# Appendix: Tolman equation and curvature-corrected nucleation barrier

## 1. Premises and conventions

A one-component liquid droplet (phase $\alpha$) sits in its supersaturated vapour (phase $\beta$) inside a fixed volume $V$, at fixed temperature $T$ and chemical potential $\mu$. The premises are as follows.

1. The droplet is spherical and critical: its density profile makes the grand potential $\Omega=F-\mu N$ stationary. Varying $\mu$ at fixed $T$ and $V$ generates a family of such droplets.
2. $p_\alpha,\rho_\alpha$ and $p_\beta,\rho_\beta$ are the pressures and number densities of the bulk phases at the same $T$ and $\mu$. We write $\Delta p=p_\alpha-p_\beta>0$ and take $\rho_\alpha>\rho_\beta$.
3. As $\Delta p\to0$, the radius grows without bound and the surface tension tends to the finite planar value $\gamma_0>0$.

A dividing sphere of radius $R$ has area $A=4\pi R^2$ and encloses $V_\alpha=\tfrac{4\pi}{3}R^3$, leaving $V_\beta=V-V_\alpha$. The radius $R$ and the tension $\gamma$ are defined together by

$$\Omega=-p_\alpha V_\alpha-p_\beta V_\beta+\gamma A,\qquad \Delta p=\frac{2\gamma}{R}. \tag{1}$$

This sphere is the surface of tension. The equimolar radius $R_e$ is defined by $N=\rho_\alpha\tfrac{4\pi}{3}R_e^3+\rho_\beta\left(V-\tfrac{4\pi}{3}R_e^3\right)$. The Tolman length is

$$\delta=R_e-R, \tag{2}$$

which is positive when the equimolar surface lies on the vapour side of the surface of tension.

## 2. Adsorption at the surface of tension

Because $\Omega$ is stationary with respect to the density profile, the change of profile along the family contributes nothing at first order. What remains is the explicit dependence on $\mu$, so that $d\Omega=-N\,d\mu$.

Differentiating the first relation in (1) gives

$$d\Omega=-V_\alpha dp_\alpha-V_\beta dp_\beta+A\,d\gamma+\left(-4\pi R^2\Delta p+8\pi R\gamma\right)dR .$$

The last bracket vanishes by the second relation in (1). At constant temperature the Gibbs–Duhem relation gives $dp_\alpha=\rho_\alpha d\mu$ and $dp_\beta=\rho_\beta d\mu$. Equating the two forms of $d\Omega$ yields

$$d\gamma=-\Gamma\,d\mu,\qquad \Gamma=\frac{N-\rho_\alpha V_\alpha-\rho_\beta V_\beta}{A}. \tag{3}$$

Inserting $N$ from the definition of $R_e$ gives the adsorption as the excess density in the shell between the two spheres:

$$\frac{\Gamma}{\rho_\alpha-\rho_\beta}=\frac{(R+\delta)^3-R^3}{3R^2}=\delta\left(1+\frac{\delta}{R}+\frac{\delta^2}{3R^2}\right). \tag{4}$$

Subtracting the two Gibbs–Duhem relations gives $d(\Delta p)=(\rho_\alpha-\rho_\beta)\,d\mu$. With this, (3) and (4) combine to

$$d\gamma=-\delta\left(1+\frac{\delta}{R}+\frac{\delta^2}{3R^2}\right)d(\Delta p). \tag{5}$$

No expansion in $\delta/R$ has been made so far.

## 3. The Tolman equation

Let $q$ denote the right-hand side of (4). From (1), $d(\Delta p)=2\,d\gamma/R-2\gamma\,dR/R^2$. Substituting this in (5) and collecting $d\gamma$ gives

$$\frac{d\ln\gamma}{dR}=\frac{2q/R^2}{1+2q/R}. \tag{6}$$

Two further premises now enter: $\delta$ is constant along the family, and $|\delta|\ll R$. To leading order $q=\delta$, and (6) becomes

$$\frac{d\ln\gamma}{dR}=\frac{2\delta}{R(R+2\delta)}=\frac1R-\frac1{R+2\delta}.$$

Integrating from $R$ to infinity, where $\gamma=\gamma_0$, gives $\ln(\gamma_0/\gamma)=\ln\left[(R+2\delta)/R\right]$, hence

$$\gamma(R)=\frac{\gamma_0}{1+2\delta/R}. \tag{7}$$

The same truncation applied directly to (5) reads $d\gamma=-\delta\,d(\Delta p)$. Integrated from $\Delta p=0$, it gives

$$\gamma=\gamma_0-\delta\,\Delta p. \tag{8}$$

Replacing $\Delta p$ by $2\gamma/R$ in (8) and solving for $\gamma$ returns (7). The two expressions are therefore the same relation, written in different variables.

## 4. The barrier

The reversible work of forming the critical droplet is the difference between $\Omega$ with the droplet and $-p_\beta V$ for the uniform vapour. By (1), with $R^*$ the radius of the surface of tension,

$$W^*=-\frac{4\pi}{3}R^{*3}\Delta p+4\pi R^{*2}\gamma=\frac{4\pi}{3}R^{*2}\gamma=\frac{16\pi\gamma^3}{3(\Delta p)^2}, \tag{9}$$

where $\Delta p=2\gamma/R^*$ was used in the last two steps. Inserting (8) gives

$$W^*=\frac{16\pi\,(\gamma_0-\delta\,\Delta p)^3}{3(\Delta p)^2}. \tag{10}$$

The classical (CNT) barrier is defined at the same $\Delta p$ with $\gamma=\gamma_0$:

$$W^*_{\rm CNT}=\frac{16\pi\gamma_0^3}{3(\Delta p)^2},\qquad R_0=\frac{2\gamma_0}{\Delta p}.$$

With $\varepsilon=\delta/R_0$, we have $\delta\,\Delta p/\gamma_0=2\varepsilon$, and therefore

$$\frac{W^*}{W^*_{\rm CNT}}=(1-2\varepsilon)^3= 1-6\varepsilon+O(\varepsilon^2). \tag{11}$$

The radius follows from (8) as $R^*=2\gamma/\Delta p=R_0-2\delta$. Consequently

$$\frac{6\delta}{R^*}-\frac{6\delta}{R_0}=\frac{12\,\delta^2}{R^*R_0},$$

which is of second order. To first order the result may thus be written with either radius:

$$W^*\simeq W^*_{\rm CNT}\left(1-\frac{6\delta}{R^*}\right). \tag{12}$$

A positive $\delta$ lowers the barrier at fixed $\Delta p$, and a negative $\delta$ raises it.

## 5. Consistency and order of the result

**Particle number.** Since $W^*=\Omega+p_\beta V$, the relation $d\Omega=-N\,d\mu$ gives $dW^*=-(N-\rho_\beta V)\,d\mu$. The definition of $R_e$ turns this into

$$\frac{dW^*}{d(\Delta p)}=-\frac{4\pi}{3}(R^*+\delta)^3 .$$

Differentiating (10) instead gives $-\tfrac{4\pi}{3}\left(R^{*3}+3\delta R^{*2}\right)$. The two agree through first order in $\delta$, the order to which (10) was derived.

**Second order.** Let $g=\gamma/\gamma_0$. For constant $\delta$, the untruncated equation (5) becomes

$$\frac{dg}{d\varepsilon}=-2\left(1+x+\frac{x^2}{3}\right),\qquad x=\frac{\delta}{R^*}=\frac{\varepsilon}{g},\qquad g(0)=1. \tag{13}$$

At leading order $g=1-2\varepsilon$. Setting $g=1-2\varepsilon+c\,\varepsilon^2$ and comparing the terms linear in $\varepsilon$ gives $2c=-2$, so $c=-1$. By (9), the barrier ratio is $g^3$:

$$\frac{W^*}{W^*_{\rm CNT}}=1-6\varepsilon+9\varepsilon^2+O(\varepsilon^3). \tag{14}$$

The cubic form (11) has $12\varepsilon^2$ in place of $9\varepsilon^2$. Its linear term is thus confirmed, while its quadratic term reflects the truncation of (5).

The ratio $\delta/R^*$ is varied in the plot of $W^*/W^*_{\rm CNT}$, with $\delta$ constant along the family and both barriers taken at the same $\Delta p$. All three curves start with the same slope; as $\delta/R^*$ grows, the truncated result (10) stays slightly above the untruncated one, while the linear form (12) falls well below both and overstates the lowering of the barrier.

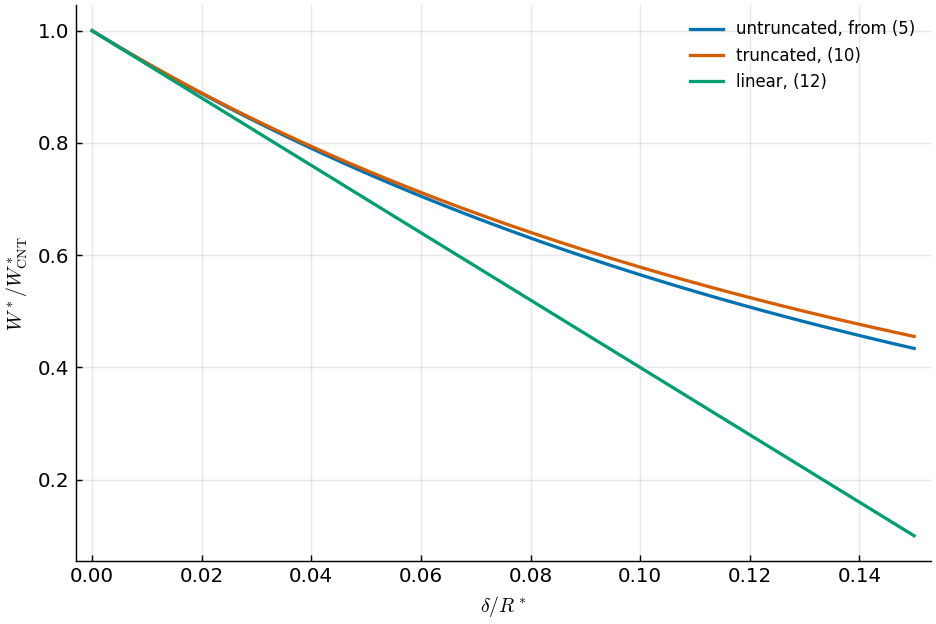

## 6. Illustration: a model methane droplet at 110 K

Consider process-gas methane represented by a model fluid at 110 K, with vapour pressure ratio $S=p_\beta/p_{\rm sat}=$ 4. The model parameters are assumed values: planar tension $\gamma_0=$ 0.014 J/m², volume per molecule in the liquid $v=$ 0.063 nm³, saturation pressure $p_{\rm sat}=$ 90000 Pa, and constant Tolman length $\delta=$ 0.02 nm. The results below belong to this model.

The liquid is taken as incompressible and the vapour as ideal. At saturation both phases have pressure $p_{\rm sat}$. Raising the chemical potential by $k_BT\ln S$ raises the liquid pressure by $k_BT\ln S/v$ and the vapour pressure by $(S-1)p_{\rm sat}$. Hence

$$\Delta p=\frac{k_BT\ln S}{v}-(S-1)\,p_{\rm sat}, \tag{15}$$

which evaluates to 3.31 × 10⁷ Pa.

The classical radius is $R_0=$ 0.845 nm, and the expansion parameter is $\varepsilon=$ 0.0237. Equation (8) gives $\gamma=$ 0.0133 J/m², and the radius of the surface of tension is $R^*=$ 0.805 nm.

| Barrier at the same $\Delta p$ | $W^*/W^*_{\rm CNT}$ | $W^*/k_BT$ |
|---|---|---|
| Classical, $\gamma=\gamma_0$ | 1 | 27.5 |
| Equation (10) | 0.8646 | 23.8 |
| Linear form, $1-6\varepsilon$ | 0.8579 | 23.6 |
| Second order, equation (14) | 0.8630 | 23.8 |

With equation (10), the curvature correction lowers the model barrier by 3.73 $k_BT$. The Boltzmann factor $\exp(-W^*/k_BT)$ is thereby multiplied by 41.7.